# Optimum filler fraction of a yield-limited thermal paste

**Conventions.** The filler fraction $f$ is the volume of the agglomerates, internal pores included, divided by the volume of the paste. Heat flux obeys $\mathbf q=-k\nabla T$. The bulk joint resistance $R_b=h/k$ is referred to unit area and covers the paste layer of thickness $h$ and conductivity $k$, without the boundary resistances at its two faces. Pressures are measured relative to the surroundings.

## Problem 1. A few highly conducting spheres

A matrix of conductivity $k$ contains a small volume fraction $\varphi$ of equal spheres of radius $b$. The spheres conduct so well that each is isothermal, and there is no thermal resistance at their surfaces. Find the effective conductivity to first order in $\varphi$.

**Solution.** Place the origin at the centre of one sphere and let the temperature gradient far away be $G$ along $z$. To first order in $\varphi$ each sphere may be treated as alone, because the fields of the other spheres change its surroundings by an amount of order $\varphi$. With temperature measured from that of the sphere, the field outside is

$$T(r,\theta)=G\cos\theta\left(r-\frac{b^3}{r^2}\right),\qquad r\ge b .$$

Both terms satisfy Laplace's equation, $T$ vanishes at $r=b$, and the gradient tends to $G$ at large $r$. The radial flux at the surface is

$$q_r(b,\theta)=-k\left.\frac{\partial T}{\partial r}\right|_{b}=-3kG\cos\theta .$$

Next, average the flux over a large volume $V$. The matrix contributes $-k\nabla T$ at each point. Since $\nabla T=0$ in the spheres, the matrix contribution equals $-k$ times the gradient averaged over all of $V$. Hence

$$\langle q_z\rangle=-k\,\langle\partial_zT\rangle+\frac1V\sum_{\text{spheres}}\int q_z\,dV .$$

Heat is neither created nor stored in a sphere, so $\nabla\cdot\mathbf q=0$ there and $\nabla\cdot(z\mathbf q)=q_z$. The divergence theorem gives

$$\int q_z\,dV=\oint z\,q_r\,dS=-3kG\,b^3\,2\pi\int_0^\pi\cos^2\theta\sin\theta\,d\theta=-3kG\,\frac{4\pi b^3}{3}.$$

The last factor is the volume of the sphere. The sum over spheres divided by $V$ is therefore $-3kG\varphi$. In this term, already of first order, $G$ may be replaced by $\langle\partial_zT\rangle$, and

$$k_{\text{eff}}=k\,(1+3\varphi).$$

## Problem 2. From a few spheres to a loaded paste

Filler is added in small portions. Assume that each new portion meets the existing mixture as a uniform medium with the conductivity reached so far (Bruggeman's differential scheme). Find $k(f)$ for a matrix of conductivity $k_m$.

**Solution.** Remove a small fraction $dv$ of the present mixture and put filler in its place. The removed part had filler fraction $f$, so the new filler fraction is $f(1-dv)+dv$, and

$$df=(1-f)\,dv .$$

By Problem 1, with the present mixture as the matrix and $\varphi=dv$, the conductivity rises by $dk=3k\,dv$. Eliminating $dv$ gives

$$\frac{dk}{k}=\frac{3\,df}{1-f}.$$

Integration from $k=k_m$ at $f=0$ yields $\ln(k/k_m)=-3\ln(1-f)$, that is

$$k(f)=\frac{k_m}{(1-f)^3}.$$

The exponent 3 is the coefficient found in Problem 1. The result rests on isothermal spheres, on perfect thermal contact with the matrix and on the differential scheme.

## Problem 3. The thickness at which a paste stops flowing

A paste with yield stress $\tau_y$ fills the gap between two parallel discs of radius $a$. A constant mean pressure $P$, which is the force divided by $\pi a^2$, presses the discs together, and surplus paste leaves at the rim. Assume $h\ll a$, no slip at the discs, pressure uniform across the gap, inertia neglected, and no separation of matrix and filler.

(a) Find the terminal thickness.

(b) Express it through $f$ if the yield stress follows $\tau_y=\tau_0(1-f/f_m)^{-p}$, where $f_m$ is the fraction at which the paste jams and $\tau_0$ is the yield stress of the matrix.

**Solution.** (a) Let $\Pi(r)$ be the pressure in the gap. In a thin gap the radial pressure gradient is balanced by the change of shear stress across the gap. Integration from one disc to the other gives

$$h\,\frac{d\Pi}{dr}=-2\tau_w ,$$

where $\tau_w$ is the magnitude of the wall shear stress that resists outward flow. Paste at rest can sustain at most $\tau_w=\tau_y$. With $\Pi(a)=0$ the largest pressure that resting paste can hold is

$$\Pi(r)=\frac{2\tau_y}{h}(a-r),$$

and the largest force is

$$F_{\max}(h)=\int_0^a 2\pi r\,\Pi(r)\,dr=\frac{4\pi\tau_y}{h}\left(\frac{a^3}{2}-\frac{a^3}{3}\right)=\frac{2\pi\tau_y a^3}{3h}.$$

A thick layer has a small $F_{\max}$, so the applied force $\pi a^2P$ exceeds it and the paste flows out. As $h$ falls, $F_{\max}$ grows. The thickness tends to the value at which the two forces are equal:

$$h=\frac{2\tau_y a}{3P}.$$

(b) The thickness is proportional to the yield stress, so it inherits the same exponent:

$$h(f)=h_0\left(1-\frac{f}{f_m}\right)^{-p},\qquad h_0=\frac{2\tau_0a}{3P}.$$

At fixed $P$ and $a$ the factor $h_0$ does not depend on $f$.

## Problem 4. The best filler fraction

Combine the laws for $k(f)$ and $h(f)$ on $0\le f<f_m$, with $f_m<1$ and $p>0$. Find the filler fraction of least bulk joint resistance at fixed pressure, and the condition for it to lie above zero.

**Solution.** The resistance is

$$R_b(f)=\frac{h}{k}=R_0\,(1-f)^3\left(1-\frac{f}{f_m}\right)^{-p},\qquad R_0=\frac{h_0}{k_m}.$$

The first factor falls with $f$ because the paste conducts better. The second rises because the layer stays thicker. The logarithmic derivative sets the two relative changes against each other:

$$\frac{d\ln R_b}{df}=-\frac{3}{1-f}+\frac{p}{f_m-f}=\frac{(3-p)f-(3f_m-p)}{(1-f)(f_m-f)}.$$

The denominator is positive on the whole interval, so the numerator decides the sign.

*Case $0<p<3f_m$.* Since $f_m<1$, also $p<3$, and the numerator rises linearly with $f$. It vanishes at

$$\boxed{f^*=\frac{3f_m-p}{3-p}}$$

This value is positive. It also lies below $f_m$, because

$$f_m-f^*=\frac{p(1-f_m)}{3-p}>0 .$$

The derivative is negative below $f^*$ and positive above it. Hence $f^*$ is the single minimum on the interval, and every addition of filler beyond $f^*$ raises the resistance.

*Case $p\ge3f_m$.* The numerator, written as $p(1-f)-3(f_m-f)$, is linear in $f$. It equals $p-3f_m\ge0$ at $f=0$ and $p(1-f_m)>0$ at $f=f_m$, so it is positive throughout the interior. The resistance then rises from the start, and the unfilled matrix gives the least value.

The optimum contains neither $P$, $a$, $\tau_0$ nor $k_m$. These quantities enter $R_0$ and scale the whole curve without moving its minimum.

## Problem 5. The least resistance and the cost of a dosing error

For $0<p<3f_m$ and $f_m<1$:

(a) Find $R_b(f^*)/R_0$ in closed form.

(b) Show that an excess $\delta$ of filler above $f^*$ costs more than an equal deficit, for $0<\delta<f_m-f^*$ and $\delta\le f^*$.

**Solution.** (a) From the expression for $f^*$,

$$1-f^*=\frac{3(1-f_m)}{3-p},\qquad 1-\frac{f^*}{f_m}=\frac{p(1-f_m)}{f_m(3-p)}.$$

Insertion into $R_b(f)$ gives

$$\frac{R_b(f^*)}{R_0}=\left[\frac{3(1-f_m)}{3-p}\right]^3\left[\frac{f_m(3-p)}{p(1-f_m)}\right]^p .$$

(b) Write the derivative of Problem 4 at a distance $s$ on either side of the optimum:

$$\left.\frac{d\ln R_b}{df}\right|_{f^*\pm s}=\frac{\pm(3-p)\,s}{(1-f^*\mp s)(f_m-f^*\mp s)} .$$

On the side of excess both factors of the denominator are smaller than on the side of deficit, and both stay positive for $s\le\delta$. At equal distance the slope is therefore steeper in magnitude above $f^*$ than below it. Integration of the magnitudes from $s=0$ to $s=\delta$ gives

$$\ln\frac{R_b(f^*+\delta)}{R_b(f^*)}>\ln\frac{R_b(f^*-\delta)}{R_b(f^*)},$$

and hence $R_b(f^*+\delta)>R_b(f^*-\delta)$. If the dosing error is equally likely to have either sign, the larger penalty is the one for too much filler.

## Problem 6. A boron nitride agglomerate paste under a heat spreader

A model paste of boron nitride agglomerates has $f_m=$ 0.60 and $p=$ 0.8. It fills a circular joint of radius 10 mm between a chip package and its heat spreader, under a mean pressure of 100 kPa. A uniform heat flux of 20 W/cm² crosses the joint. Assumed parameters of the model are a matrix conductivity of 0.2 W/(m K), a matrix yield stress of 500 Pa and an agglomerate diameter of 0.01 mm. The agglomerates are treated as the isothermal spheres of Problem 1.

(a) Find the best filler fraction and the least resistance.

(b) Compare the joint with pastes of filler fraction 0.30 and 0.55.

(c) Find the cost of a dosing error of 0.05 in $f$ on either side.

(d) Find the filler fraction above which the filled joint is worse than one with the unfilled matrix.

**Solution.** (a) The condition $p<3f_m$ holds, since $3f_m=$ 1.80. Problem 4 gives

$f^*=(3f_m-p)/(3-p)=$ 0.455.

The unfilled matrix would stop at $h_0=2\tau_0a/(3P)=$ 0.0333 mm and have $R_0=h_0/k_m=$ 167 mm² K/W. The closed form of Problem 5 gives $R_b(f^*)/R_0=$ 0.504, so the least resistance is 84.0 mm² K/W.

(b) The laws for $k(f)$ and $h(f)$ give the table below. The temperature drop is the heat flux times $R_b$.

| Filler fraction | $k$ in W/(m K) | $h$ in mm | $R_b$ in mm² K/W | Temperature drop in K |
|---|---|---|---|---|
| 0.30 | 0.583 | 0.0580 | 99.5 | 19.9 |
| 0.455 | 1.23 | 0.104 | 84.0 | 16.8 |
| 0.55 | 2.19 | 0.243 | 111 | 22.2 |

From the optimum to the highest loading in the table, the conductivity grows by a factor of 1.78, but the thickness grows by a factor of 2.35. Their quotient raises the resistance by a factor of 1.32. The paste with the highest conductivity in the table is thus not the one with the least joint resistance.

In all three rows the gap is thinner than one thirtieth of the joint radius, in line with the thin-gap premise, and wider than five agglomerate diameters.

(c) With $R_b(f)$ from Problem 4, an excess of 0.05 raises the resistance by 5.0 percent above its minimum, and an equal deficit raises it by 2.7 percent. The order agrees with Problem 5.

(d) The filled and unfilled joints are equal when $R_b=R_0$, or

$$3\ln(1-f)=p\ln\left(1-\frac{f}{f_m}\right).$$

Besides $f=0$ this equation has one root below $f_m$: the resistance falls from $R_0$ to its minimum at $f^*$, then rises without bound as $f\to f_m$. The numerical root is $f=$ 0.576. Between this value and $f_m$, the thicker layer costs more than the whole gain in conductivity provides.

The resistance ratio $R_b/R_0$ is compared with its two factors, the thickness ratio $h/h_0$ and the inverse conductivity ratio $k_m/k$, as functions of $f$ on a logarithmic scale, with $f_m=$ 0.60 and $p=$ 0.8 held fixed. At low loading the falling factor $k_m/k$ prevails and the resistance drops to its shallow minimum at $f^*=$ 0.455. Beyond it the steep rise of $h/h_0$ takes over and carries the resistance back to that of the unfilled joint at $f=$ 0.576.

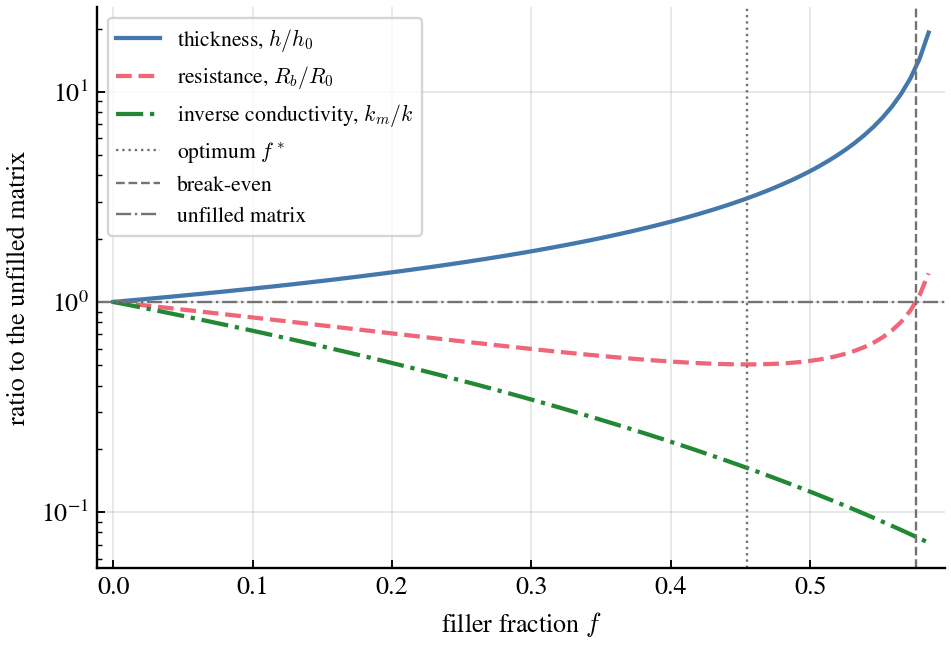

The values of $f^*$, of the resistance ratios and of the break-even fraction follow from $f_m$ and $p$ alone. The thicknesses, conductivities, resistances and temperature drops also rest on the assumed matrix parameters and belong to this model paste.